# Chuck bow that cancels a scaling error

**Premises.** Two circular wafers of radius $R$ are flat and free of stress when unloaded. Wafer 1, of thickness $h_1$, lies below wafer 2, of thickness $h_2$, and $H=h_1+h_2$. The patterns lie in the two faces that meet and have no stiffness or stress of their own. Each wafer is a homogeneous, linearly elastic thin plate ($H\ll R$) whose normals stay straight and perpendicular to its mid-plane. It is either isotropic or a cubic crystal with (001) faces. Temperature is uniform and constant, and gravity is left out.

The chucks impose on both wafers the upward deflection

$$w(r)=-\tfrac12 kr^2,\qquad |k|R\ll1,$$

where $r$ is the distance from the axis. They do so by transverse forces and rim moments and exert no in-plane force. The faces slide freely until this shape is reached, and then bond without slip.

**Signs.** Positive $k$ is a dome, with the centre above the rim. Tensile strain is positive. The scaling error $s$, with $|s|\ll1$, is defined on the unloaded wafers placed face to face, centred and unrotated: a feature at radius $r$ on wafer 1 has its partner at $(1+s)r$ on wafer 2. Positive $s$ thus means that the upper pattern is too large. Results are of first order in $k$ and $s$ unless a higher term is written out.

## Problem 1. Why half the thickness?

*Find the strain in the faces of one wafer of thickness $h$ held at curvature $k$.*

**Solution.** Let $\zeta$ be the height above the mid-plane, and allow the mid-plane a uniform strain $\varepsilon_0$. A normal tilts with the slope $w'=-kr$, so a point on it moves radially by

$$u=\varepsilon_0r-\zeta w'=(\varepsilon_0+k\zeta)\,r.$$

The radial strain $\partial u/\partial r$ and the hoop strain $u/r$ are both $\varepsilon=\varepsilon_0+k\zeta$. Each layer is therefore magnified uniformly.

In a thin plate the stress normal to the faces is set to zero. With stiffness constants $C_{11}$ and $C_{12}$ this reads $2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$. Eliminating $\varepsilon_{zz}$ from the in-plane stress $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ gives

$$\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{1}$$

This stress is the same in every in-plane direction, for the (001) crystal too. The in-plane force per unit length is

$$\int_{-h/2}^{h/2}M(\varepsilon_0+k\zeta)\,d\zeta=Mh\varepsilon_0.$$

The chuck supplies no such force, so $\varepsilon_0=0$ and

$$\varepsilon_{\text{top}}=+\frac{kh}{2},\qquad \varepsilon_{\text{bottom}}=-\frac{kh}{2}. \tag{2}$$

> **On the modulus.** $M$ has dropped out of (2). It sets the stress needed to hold the shape, while the shape and the thickness set the strain.

## Problem 2. Why do the thicknesses add?

*Both wafers have the same curvature. Find the overlay error $d(r)$, the radial position of an upper feature minus that of its lower partner.*

**Solution.** Until they bond, the wafers bend about their own separate mid-planes. Wafer 1 presents its top face and wafer 2 its bottom face, so by (2) the two patterns move by

$$u_1=+\frac{kh_1}{2}\,r,\qquad u_2=-\frac{kh_2}{2}\,r.$$

On a dome the lower pattern grows and the upper one shrinks. Subtracting the positions gives $d=sr+u_2-u_1$, or

$$d(r)=(s-m)\,r,\qquad m=\frac{k(h_1+h_2)}{2}. \tag{3}$$

The relative scaling $m$ is the curvature times the distance $H/2$ between the mid-planes.

> **On "the same curvature".** Two stacked wafers have concentric mid-surfaces of different radii. To see what this changes, let the interface in a section through the axis be an arc of radius $1/k$, and let the mid-lines keep their lengths. Their radii are $1/k-h_1/2$ and $1/k+h_2/2$, so the faces are stretched by the factors $\lambda_1=1/(1-kh_1/2)$ and $\lambda_2=1/(1+kh_2/2)$. Then
>
> $$\frac{\lambda_1}{\lambda_2}=1+\frac{m}{1-kh_1/2}.$$
>
> To first order in $k$ this ratio is $1+m$, so the difference between the radii leaves (3) unchanged at that order.

## Problem 3. Which bow, and which way?

*Define the bow as the height of the centre above the rim. Find the bow that cancels $s$, and the error left by any other bow.*

**Solution.** The bow is

$$b=w(0)-w(R)=\frac{kR^2}{2}.$$

Putting $k=2b/R^2$ into (3) gives $m=bH/R^2$: the one half in the face strain cancels against the one half in the parabola. Both terms of $d$ are proportional to $r$, so the single condition $m=s$ removes the error at every radius:

$$k=\frac{2s}{h_1+h_2},\qquad \boxed{\,b=\frac{sR^2}{h_1+h_2}\,} \tag{4}$$

If the chuck is set to $b+\delta b$ instead, the error left at the rim is

$$d(R)=-\frac{H}{R}\,\delta b. \tag{5}$$

> **On the sign.** For $s>0$ the chuck must form a dome, and for $s<0$ a bowl. In both cases the wafer with the smaller pattern has the convex bonding face. The right magnitude with the wrong sign gives $m=-s$ and doubles the error.

## Problem 4. Does the mid-plane stay unstretched on a dome?

*Keep the square of the slope in the mid-plane strain. Find the resulting displacement and its effect on the overlay.*

**Solution.** Take first an isotropic plate with Young's modulus $E$ and Poisson ratio $\nu$. With a radial mid-plane displacement $v(r)$, the von Kármán strains are

$$\varepsilon_r=v'+\tfrac12w'^2=v'+\tfrac12k^2r^2,\qquad \varepsilon_\theta=\frac vr.$$

No choice of $v$ makes both vanish when $k\ne0$. The stresses are

$$\sigma_r=\frac{E(\varepsilon_r+\nu\varepsilon_\theta)}{1-\nu^2},\qquad \sigma_\theta=\frac{E(\varepsilon_\theta+\nu\varepsilon_r)}{1-\nu^2}.$$

In-plane equilibrium, $(rh\sigma_r)'=h\sigma_\theta$, becomes

$$v''+\frac{v'}{r}-\frac{v}{r^2}=-\frac{3-\nu}{2}\,k^2r.$$

The solution regular at the centre is $v=Ar-(3-\nu)k^2r^3/16$. The rim condition $\sigma_r(R)=0$ fixes $A=(1-\nu)k^2R^2/16$, so

$$v(r)=\frac{k^2r}{16}\left[(1-\nu)R^2-(3-\nu)r^2\right],\qquad v(R)=-\frac{b^2}{2R}. \tag{6}$$

At the bow (4), the ratio of $|v(R)|$ to the rim error $|s|R$ is $|b|/(2H)$.

The thickness is absent from (6). Two isotropic wafers of equal $\nu$ therefore acquire the same $v(r)$, which cancels in $d$.

> **On crystals.** The cancellation does not need isotropy. A uniform thickness divides out of the in-plane equilibrium equations and the rim condition whatever the elastic constants, and the source term is fixed by $w$. Two wafers with the same constants along common axes thus solve the same in-plane problem and move together, so (4) stands at this order.

## Problem 5. What remains when the chucks let go?

*Both wafers have the same $M$. After bonding, the pair is released, and wafer 2 may be thinned to a uniform thickness $t\le h_2$ by a process that adds no stress. Find the overlay, the curvature and the face strains in linear plate theory, with $|b|\ll H$.*

**Solution.** Bonded points move together, so features that coincide at bonding stay coincident. For the same reason, bowing the pair after bonding cannot cancel an error.

Measure $z$ upward from the interface. On the chuck the strain is $k(z+h_1/2)$ in wafer 1 and $k(z-h_2/2)$ in wafer 2, so it drops by $m$ across the interface. Any later uniform stretching and bending adds the same linear function of $z$ to both wafers and preserves this step. Hence

$$\varepsilon(z)=\begin{cases}e+\kappa z, & -h_1<z<0,\\ e+\kappa z-m, & 0<z<t,\end{cases}$$

where $\kappa$ is the new curvature and $e$ is the strain of the lower bonding face. The free pair carries no net force and no net moment, so $\int\varepsilon\,dz=0$ and $\int\varepsilon z\,dz=0$:

$$e\,(h_1+t)+\kappa\,\frac{t^2-h_1^2}{2}=mt,$$

$$e\,\frac{t^2-h_1^2}{2}+\kappa\,\frac{t^3+h_1^3}{3}=\frac{mt^2}{2}.$$

Solving these gives

$$\kappa=\frac{6mh_1t}{(h_1+t)^3},\qquad e=\frac{mt\,(4h_1^2-h_1t+t^2)}{(h_1+t)^3}. \tag{7}$$

The upper bonding face has the strain $e-m$, and the bow of the free pair is $b_{\text{free}}=\kappa R^2/2$. Before thinning, $t=h_2$ and $m=kH/2$, so

$$\frac{b_{\text{free}}}{b}=\frac{\kappa}{k}=\frac{3h_1h_2}{(h_1+h_2)^2}. \tag{8}$$

> **On who carries the correction.** Equal wafers keep $3/4$ of the chuck bow, and their bonding faces keep the strains $+m/2$ and $-m/2$. As $t\to0$, both $\kappa$ and $e$ go to zero. Wafer 1 then recovers its flat shape and original scale, and the upper pattern carries the whole strain $-m$.

## Problem 6. A 300 mm silicon pair

*Two silicon (001) wafers with parallel cube axes are each 775 µm thick. The upper pattern is too large by 1 ppm. Find the chuck bow, its tolerance for a rim error within 10 nm, and the bending stress. Then find the bow after release, and after thinning the upper wafer to 10 µm.*

**Solution.** Here $R$ = 150 mm and $H$ = 1.55 mm. Bonded flat, the pair would have a rim error $sR$ = 150 nm. Equation (4) gives $k$ = 0.00129 m⁻¹, a radius of curvature of 775 m, and

**$b$ = 14.5 µm, with the centre above the rim.**

The quantities assumed small are $H/R$ = 0.0103, $kR$ = 1.94 × 10⁻⁴ and $b/H$ = 0.00937. In an isotropic model plate of this size, (6) would move the rim inward by 0.70 nm. The two silicon wafers share their elastic constants and axes, so their mid-plane displacements cancel in the overlay.

By (5), each micrometre of bow error shifts the rim overlay by 10.3 nm. The bow must therefore be held within ±0.97 µm.

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $M$ = 180 GPa by (1). By (2), the bonding faces carry bending strains of ±0.50 ppm and bending stresses of ±90.1 kPa, tensile in the lower wafer and compressive in the upper.

On release, (8) leaves a dome of 10.9 µm. After thinning, (7) gives a bow of 1.08 µm, with the lower pattern stretched by 0.050 ppm and the upper one compressed by 0.950 ppm. These two magnitudes add up to the original error, and the patterns remain in register.

The remaining thickness $t$ of the upper wafer sets the bow of the released pair, plotted from (7) with $h_1$ = 775 µm, $R$ = 150 mm and $m$ = 1 ppm held fixed. Thinning at first raises the bow, from 10.9 µm at $t=h_2$ to a maximum of 12.9 µm at $t=h_1/2$, still below the chuck bow. Only further thinning flattens the pair, and the bow vanishes in proportion to $t$ as $t\to0$.

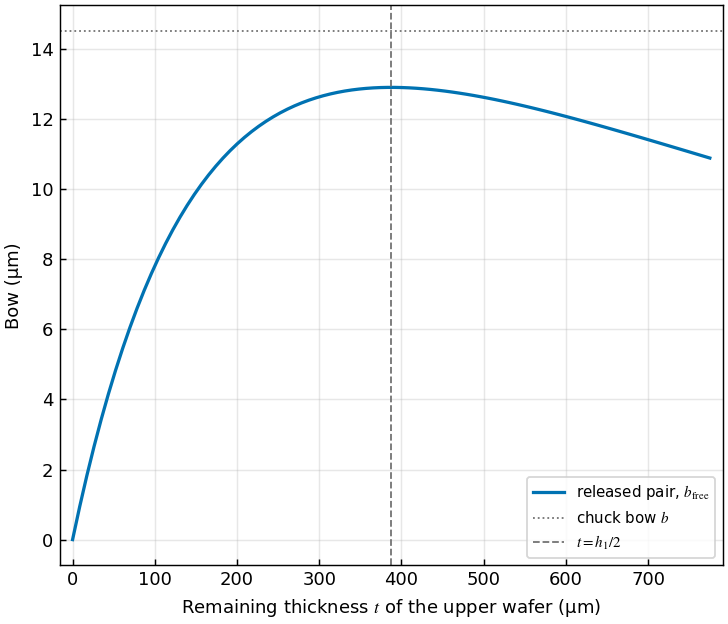

